\section*{Thermal stress in a plated through-hole barrel}

A plated through-hole is a hole drilled through a circuit board and lined with a copper tube, the barrel. The problems below derive the axial stress that a temperature change produces in the barrel. The last one evaluates it for a model of a high-$T_g$ filled epoxy board heated from $25\,^\circ\mathrm{C}$ to $150\,^\circ\mathrm{C}$, where $T_g$ is the glass transition temperature of the laminate.

\subsection*{Model and conventions}

The axis of the hole runs through the board thickness $h$. The subscript $c$ marks the copper and the subscript $b$ the board laminate. Each material has a Young's modulus $E$ and a linear expansion coefficient $\alpha$; for the laminate both are the values along the axis, with resin, filler and reinforcement treated as one homogeneous medium. Tensile stress and elongation count as positive. We write $s$ for the axial stress in the barrel and $s_b$ for that in the laminate. The premises are:

\begin{enumerate}
\item Barrel and laminate are linear elastic bars at small strain. Each carries a uniform axial stress over its effective area, $A_c$ or $A_b$, and all other stress components are set to zero.
\item The two bars are joined so that they share the same axial strain $\varepsilon$.
\item No external axial force acts on the pair. In particular, the laminate outside the area $A_b$ exerts none.
\item The temperature $T$ is uniform. Both bars are free of stress and have the length $h$ at $T_0$, strains are measured from that state, and $\Delta T=T-T_0$.
\item The moduli and expansion coefficients are constant over the temperature interval. Problem 5 relaxes this premise.
\end{enumerate}

\subsection*{Problem 1. Areas and free mismatch}

The drilled hole has the diameter $d$. The plating grows inward from the wall to a thickness $t$, with $0<t<d/2$, and leaves the centre empty. The laminate that loads the barrel is an annulus of inner diameter $d$ and outer diameter $D>d$, where $D$ is a parameter of the model. Find the two areas. Then find the difference in length that the bars would develop on heating if they were not joined.

\paragraph{Solution.}
The copper occupies the radii from $d/2-t$ to $d/2$, and the laminate those from $d/2$ to $D/2$. Integrating the ring element $2\pi r\,dr$ gives
\begin{equation}
A_c=\int_{d/2-t}^{d/2}2\pi r\,dr=\pi t\,(d-t),\qquad
A_b=\int_{d/2}^{D/2}2\pi r\,dr=\frac{\pi}{4}\left(D^2-d^2\right).
\label{eq:areas}
\end{equation}
Since $dA_c/dt=\pi(d-2t)$ is positive for $t<d/2$, the copper area grows with the plating thickness over the whole allowed range.

A free bar lengthens by $h\alpha\,\Delta T$. The free laminate would therefore be longer than the free barrel by $h\varepsilon_m$, where
\begin{equation}
\varepsilon_m=(\alpha_b-\alpha_c)\,\Delta T
\label{eq:mismatch}
\end{equation}
is the mismatch strain. It is positive for heating when $\alpha_b>\alpha_c$. Premise 2 gives the joined bars equal lengths, so elastic strains have to make up this difference.

\subsection*{Problem 2. The common strain}

Join the bars and find their common strain $\varepsilon$. Show that the pair expands with a coefficient that lies between $\alpha_c$ and $\alpha_b$.

\paragraph{Solution.}
The total strain of each bar is the sum of its thermal strain $\alpha\,\Delta T$ and its elastic strain. Hooke's law applies to the elastic part:
\begin{equation}
s=E_c\,(\varepsilon-\alpha_c\Delta T),\qquad
s_b=E_b\,(\varepsilon-\alpha_b\Delta T).
\label{eq:hooke}
\end{equation}
Cut the pair by a plane normal to the axis. By premise 3 the total force across the cut vanishes:
\begin{equation}
sA_c+s_bA_b=0.
\label{eq:balance}
\end{equation}
These are three linear equations for $\varepsilon$, $s$ and $s_b$. Define the axial rigidities $K_c=E_cA_c$ and $K_b=E_bA_b$, which have the dimension of force. Inserting \eqref{eq:hooke} into \eqref{eq:balance} gives
\begin{equation}
K_c\,(\varepsilon-\alpha_c\Delta T)+K_b\,(\varepsilon-\alpha_b\Delta T)=0,
\label{eq:balance2}
\end{equation}
and hence
\begin{equation}
\varepsilon=\bar\alpha\,\Delta T,\qquad
\bar\alpha=\frac{K_c\alpha_c+K_b\alpha_b}{K_c+K_b}.
\label{eq:strain}
\end{equation}
The weights $K_c/(K_c+K_b)$ and $K_b/(K_c+K_b)$ are positive and add up to one. Thus $\bar\alpha$ lies between the two coefficients, and it is closer to that of the bar with the larger rigidity. The rigidity contains the area as well as the modulus, so a laminate of low modulus can set the expansion of the pair if its area is large enough.

\subsection*{Problem 3. The barrel stress}

Find the stress in each bar and the axial force in the barrel. Confirm the equilibrium by minimising the stored elastic energy at fixed temperature.

\paragraph{Solution.}
Subtract the thermal strain of the copper from \eqref{eq:strain}. The terms in $K_c\alpha_c$ cancel, and the elastic strain of the barrel is
\begin{equation}
\varepsilon-\alpha_c\Delta T=\frac{K_b\,(\alpha_b-\alpha_c)\,\Delta T}{K_c+K_b}.
\end{equation}
Multiplication by $E_c$ gives the barrel stress,
\begin{equation}
\boxed{\,s=(\alpha_b-\alpha_c)\,\Delta T\,\frac{E_cE_bA_b}{E_cA_c+E_bA_b}\,}
\label{eq:stress}
\end{equation}
which holds under premises 1 to 5. The force $F=sA_c$ in the barrel and, from \eqref{eq:balance}, the laminate stress are
\begin{equation}
F=\varepsilon_m\,\frac{K_cK_b}{K_c+K_b},\qquad
s_b=-\frac{F}{A_b}=-\varepsilon_m\,\frac{E_bK_c}{K_c+K_b}.
\label{eq:force}
\end{equation}
For $\varepsilon_m>0$ the barrel is in tension and the laminate in compression. Cooling below $T_0$ reverses both signs. The board thickness does not appear: at given areas, the length difference to be made up and the compliance of each bar are both proportional to $h$.

Subtracting the two elastic strains in \eqref{eq:hooke} shows how the mismatch is shared:
\begin{equation}
\frac{s}{E_c}-\frac{s_b}{E_b}=\frac{F}{K_c}+\frac{F}{K_b}=\varepsilon_m.
\label{eq:share}
\end{equation}
The stretch of the copper and the compression of the laminate add up to $\varepsilon_m$, and the bar of lower rigidity takes the larger part.

For the energy check, let $\varepsilon$ be a free variable. A bar of volume $Ah$ stores the energy $\frac12 EAh$ times the square of its elastic strain, so
\begin{equation}
U(\varepsilon)=\frac h2\left[K_c\,(\varepsilon-\alpha_c\Delta T)^2+K_b\,(\varepsilon-\alpha_b\Delta T)^2\right].
\label{eq:energy}
\end{equation}
The condition $dU/d\varepsilon=0$ is $h$ times \eqref{eq:balance2}. The second derivative $h(K_c+K_b)$ is positive, so the strain \eqref{eq:strain} is the unique minimum. There the energy is
\begin{equation}
U_{\min}=\frac h2\,\frac{K_cK_b}{K_c+K_b}\,\varepsilon_m^2=\frac12\,F\,h\varepsilon_m,
\label{eq:umin}
\end{equation}
the work done by a force that rises linearly from zero to $F$ while it closes the gap $h\varepsilon_m$.

\subsection*{Problem 4. Thin plating in a stiff, wide laminate}

Take $\varepsilon_m>0$. Show that the barrel stress has an upper bound, and find how wide the laminate region must be for the stress to come within a fraction $\eta$ of it, with $0<\eta<1$. Find how the stress responds to small relative changes of $t$ and $D$.

\paragraph{Solution.}
Divide the numerator and denominator of \eqref{eq:stress} by $K_b$. The geometry then enters through one number, the rigidity ratio
\begin{equation}
\kappa=\frac{K_c}{K_b}=\frac{4E_c\,t\,(d-t)}{E_b\,(D^2-d^2)},
\label{eq:kappa}
\end{equation}
and the stress becomes
\begin{equation}
s=\frac{s_\infty}{1+\kappa},\qquad
s_\infty=E_c\,(\alpha_b-\alpha_c)\,\Delta T.
\label{eq:limit}
\end{equation}
Because $\kappa>0$, the stress is below $s_\infty$. It approaches $s_\infty$ as $\kappa\to0$, which by \eqref{eq:kappa} happens when the plating becomes thin, the laminate stiff or the region wide. The common strain can be written as
\begin{equation}
\varepsilon=\alpha_b\Delta T-\frac{\kappa}{1+\kappa}\,\varepsilon_m.
\end{equation}
In the limit the laminate therefore expands freely, and the copper takes the whole mismatch as elastic strain.

The relative shortfall from the bound is $(s_\infty-s)/s_\infty=\kappa/(1+\kappa)$. It is at most $\eta$ when $\kappa\le\eta/(1-\eta)$. Solving \eqref{eq:kappa} for the outer diameter turns this into $D\ge D_\eta$, with
\begin{equation}
D_\eta^2=d^2+\frac{4E_c\,t\,(d-t)}{E_b}\,\frac{1-\eta}{\eta}.
\label{eq:deta}
\end{equation}

For the response to small changes, \eqref{eq:limit} gives $\partial\ln s/\partial\ln\kappa=-\kappa/(1+\kappa)$. From \eqref{eq:kappa}, $\partial\ln\kappa/\partial\ln t=(d-2t)/(d-t)$ and $\partial\ln\kappa/\partial\ln D=-2D^2/(D^2-d^2)$. The chain rule yields
\begin{equation}
\frac{\partial\ln s}{\partial\ln t}=-\frac{\kappa}{1+\kappa}\,\frac{d-2t}{d-t},\qquad
\frac{\partial\ln s}{\partial\ln D}=\frac{\kappa}{1+\kappa}\,\frac{2D^2}{D^2-d^2}.
\label{eq:sens}
\end{equation}
Thicker plating lowers the stress, and a wider laminate region raises it. The force $F=sA_c$ obeys
\begin{equation}
\frac{\partial\ln F}{\partial\ln t}=\frac{1}{1+\kappa}\,\frac{d-2t}{d-t}>0.
\label{eq:sensF}
\end{equation}
Added copper thus draws more force from the laminate, and the stress falls more slowly than $1/A_c$.

\subsection*{Problem 5. The role of the glass transition}

Drop premise 5 and let the moduli and expansion coefficients depend on temperature. Assume that the stress in each bar equals its modulus at the current temperature times its current elastic strain, with no dependence on time. Generalise \eqref{eq:stress}. Then treat a model laminate with the constants $\alpha_b$, $E_b$ up to $T_g$ and $\alpha_b'$, $E_b'$ above it, for $T_0<T_g$ and constant copper properties.

\paragraph{Solution.}
The thermal strain of each bar is now the integral of its expansion coefficient from $T_0$ to $T$. This integral replaces $\alpha\,\Delta T$ in \eqref{eq:hooke}, and the force balance \eqref{eq:balance} is unchanged. The algebra of Problems 2 and 3 takes place at a single temperature, so it carries over:
\begin{equation}
s(T)=\frac{E_c(T)\,\varepsilon_m(T)}{1+\kappa(T)},\qquad
\varepsilon_m(T)=\int_{T_0}^{T}\left[\alpha_b(T')-\alpha_c(T')\right]dT'.
\label{eq:general}
\end{equation}
The expansion coefficients enter through the whole interval, whereas the moduli enter with their values at the final temperature.

For the model laminate at $T>T_g$, split the integral at $T_g$:
\begin{equation}
\varepsilon_m(T)=(\alpha_b-\alpha_c)\,(T-T_0)+(\alpha_b'-\alpha_b)\,(T-T_g).
\label{eq:above}
\end{equation}
The rigidity ratio is then \eqref{eq:kappa} with $E_b'$ in place of $E_b$. For $T\le T_g$ the second term of \eqref{eq:above} is absent and the modulus is $E_b$, so \eqref{eq:general} reduces to \eqref{eq:stress}. A board whose $T_g$ lies above the highest temperature of the interval is therefore described by \eqref{eq:stress}, whatever the values of $\alpha_b'$ and $E_b'$.

\subsection*{Problem 6. The elastic range}

Return to constant properties, with $\alpha_b>\alpha_c$ and $\Delta T>0$. Assume that the laminate stays elastic and that the copper is linear elastic up to a yield stress $s_Y$. Find the temperature rise at which the barrel reaches $s_Y$. For a given $\Delta T$, find the thinnest plating and the widest laminate region for which $s\le s_Y$.

\paragraph{Solution.}
The stress \eqref{eq:limit} is proportional to $\Delta T$ and equals $s_Y$ at
\begin{equation}
\Delta T_Y=\frac{s_Y\,(1+\kappa)}{E_c\,(\alpha_b-\alpha_c)}.
\label{eq:dty}
\end{equation}
At a given $\Delta T$ there are two cases. If $s_\infty\le s_Y$, the bound of Problem 4 keeps the barrel elastic for every allowed $t$ and $D$. If $s_\infty>s_Y$, the condition $s\le s_Y$ becomes
\begin{equation}
\kappa\ge\kappa_Y=\frac{s_\infty}{s_Y}-1.
\label{eq:ky}
\end{equation}
At fixed $D$, equation \eqref{eq:kappa} turns this into $t(d-t)\ge q$, where $q=\kappa_YE_b(D^2-d^2)/(4E_c)$. The product $t(d-t)$ rises from zero to $d^2/4$ as $t$ goes from zero to $d/2$. A solution in the allowed range therefore requires $q<d^2/4$, and the thinnest plating is the smaller root of $t(d-t)=q$:
\begin{equation}
t_Y=\frac12\left(d-\sqrt{d^2-4q}\right).
\label{eq:ty}
\end{equation}
At fixed $t$, the same condition reads $D\le D_Y$, with
\begin{equation}
D_Y^2=d^2+\frac{4E_c\,t\,(d-t)}{E_b\,\kappa_Y}.
\label{eq:dy}
\end{equation}
Outside these limits \eqref{eq:stress} returns a stress above $s_Y$, which contradicts premise 1.

\subsection*{Problem 7. A high-$T_g$ filled epoxy board}

A board of thickness $h=1.6$ mm has a hole of drilled diameter $d=0.3$ mm, plated to $t=25\,\mu\mathrm{m}$. It is taken to be free of stress at $25\,^\circ\mathrm{C}$ and is heated to $150\,^\circ\mathrm{C}$. The following values are assumed parameters of a model system, and the results belong to that model.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Copper modulus & $E_c$ & $100$ GPa \\
Copper expansion coefficient & $\alpha_c$ & $1.7 \times 10^{-5}\,\mathrm{K}^{-1}$ \\
Copper yield stress & $s_Y$ & $300$ MPa \\
Laminate modulus below $T_g$ & $E_b$ & $10$ GPa \\
Laminate expansion coefficient below $T_g$ & $\alpha_b$ & $4.5 \times 10^{-5}\,\mathrm{K}^{-1}$ \\
Glass transition temperature & $T_g$ & $170\,^\circ\mathrm{C}$ \\
Outer diameter of the laminate region & $D$ & $1.0$ mm \\
\hline
\end{tabular}
\end{center}

(a) Find the barrel stress and compare it with the thin-plating limit. (b) Check the elastic premise and find its margins. (c) Find how the stress changes with the plating thickness and with $D$.

\paragraph{Solution.}
(a) The final temperature is below the assumed $T_g$, so by Problem 5 the constant-property result applies, with $\Delta T=125$ K. The mismatch strain \eqref{eq:mismatch} is $\varepsilon_m=0.350\,\%$. If they were free, the barrel would lengthen by $3.40\,\mu\mathrm{m}$ and the laminate by $9\,\mu\mathrm{m}$.

The areas \eqref{eq:areas} are $A_c=0.0216\,\mathrm{mm}^2$ and $A_b=0.715\,\mathrm{mm}^2$. They give the rigidities $K_c=2.16$ kN and $K_b=7.15$ kN, and the ratio $\kappa=0.302$. By \eqref{eq:strain} the joined pair lengthens by $7.70\,\mu\mathrm{m}$, closer to the free value of the laminate because $K_b>K_c$. Equations \eqref{eq:limit} and \eqref{eq:stress} give
\begin{equation}
s_\infty=350\ \mathrm{MPa},\qquad s=269\ \mathrm{MPa}.
\end{equation}
The barrel is in tension at $76.8\,\%$ of the limit. By \eqref{eq:share} this is also the part of the mismatch that the copper takes up. From \eqref{eq:force} the barrel carries $F=5.81$ N, and the laminate stress is $s_b=-8.12$ MPa.

(b) The stress is below the assumed yield stress, with $s/s_Y=0.896$. Since $s$ rises in proportion to $\Delta T$, the barrel is elastic throughout the heating. By \eqref{eq:dty} it would reach $s_Y$ at $164.5\,^\circ\mathrm{C}$. That temperature is still below $T_g$, so the constants used to find it apply.

The limit $s_\infty$ exceeds $s_Y$, which is the second case of Problem 6, with $\kappa_Y=0.167$. At the assumed $D$, equation \eqref{eq:ty} requires a plating of at least $t_Y=13.2\,\mu\mathrm{m}$. At the given $t$, equation \eqref{eq:dy} allows a laminate region up to $D_Y=1.32$ mm. To come within $\eta=0.05$ of the limit, \eqref{eq:deta} demands $D_\eta=2.31$ mm. This is larger than $D_Y$, so on widening the region the model barrel reaches its yield stress before it comes that close to $s_\infty$.

(c) The table evaluates \eqref{eq:kappa}, \eqref{eq:limit} and $F=sA_c$ for four thicknesses at fixed $d$ and $D$. All four exceed $t_Y$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ ($\mu$m) & $\kappa$ & $s/s_\infty$ & $s$ (MPa) & $F$ (N) \\
\hline
15 & 0.188 & 0.842 & 295 & 3.96 \\
25 & 0.302 & 0.768 & 269 & 5.81 \\
35 & 0.408 & 0.710 & 249 & 7.24 \\
50 & 0.549 & 0.645 & 226 & 8.87 \\
\hline
\end{tabular}
\end{center}

The stress falls and the force rises with $t$, as \eqref{eq:sens} and \eqref{eq:sensF} require. Going from $25\,\mu\mathrm{m}$ to $50\,\mu\mathrm{m}$ multiplies the copper area by $1.82$ and lowers the stress by $16.0\,\%$. At the given geometry, \eqref{eq:sens} yields $\partial\ln s/\partial\ln t=-0.211$ and $\partial\ln s/\partial\ln D=0.510$. A small relative change in the assumed diameter $D$ therefore moves the stress more than the same relative change in the plating thickness.

The dependence on $D$ and $t$ extends beyond small changes, as the figure shows by plotting \eqref{eq:stress} against $D$ for the four thicknesses of the table, with $d=0.3$ mm and $\Delta T=125$ K. Each curve rises from zero near $D=d$ towards the same bound $s_\infty=350$ MPa, and thicker plating moves its crossing of $s_Y=300$ MPa to a larger diameter. For $t=25\,\mu\mathrm{m}$ the crossing lies at $D_Y=1.32$ mm; the parts of the curves above $s_Y$ are the formal elastic result, for which premise 1 no longer holds.

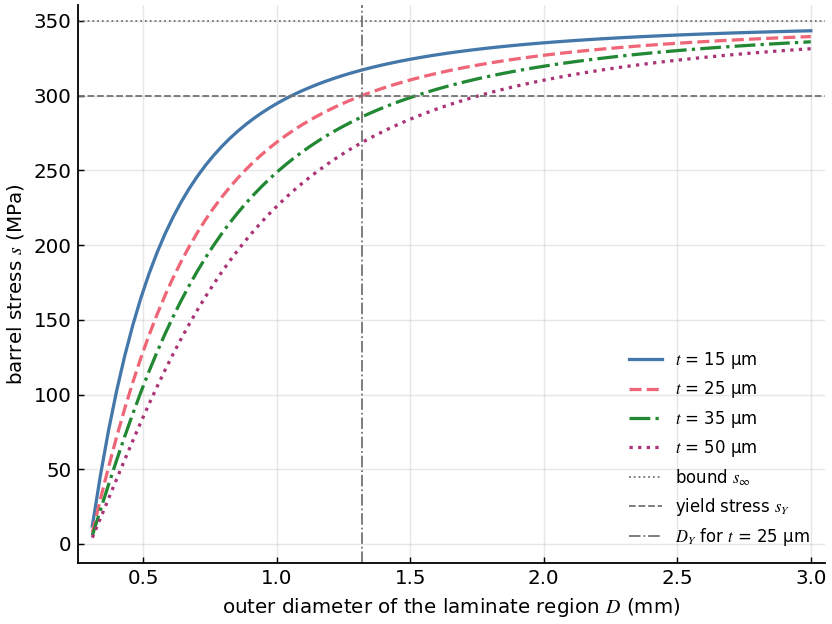

With the assumed parameters, heating the board from $25\,^\circ\mathrm{C}$ to $150\,^\circ\mathrm{C}$ leaves the barrel elastic under an axial tension of $269$ MPa, below the bound of $350$ MPa that holds in the model for every choice of $t$ and $D$.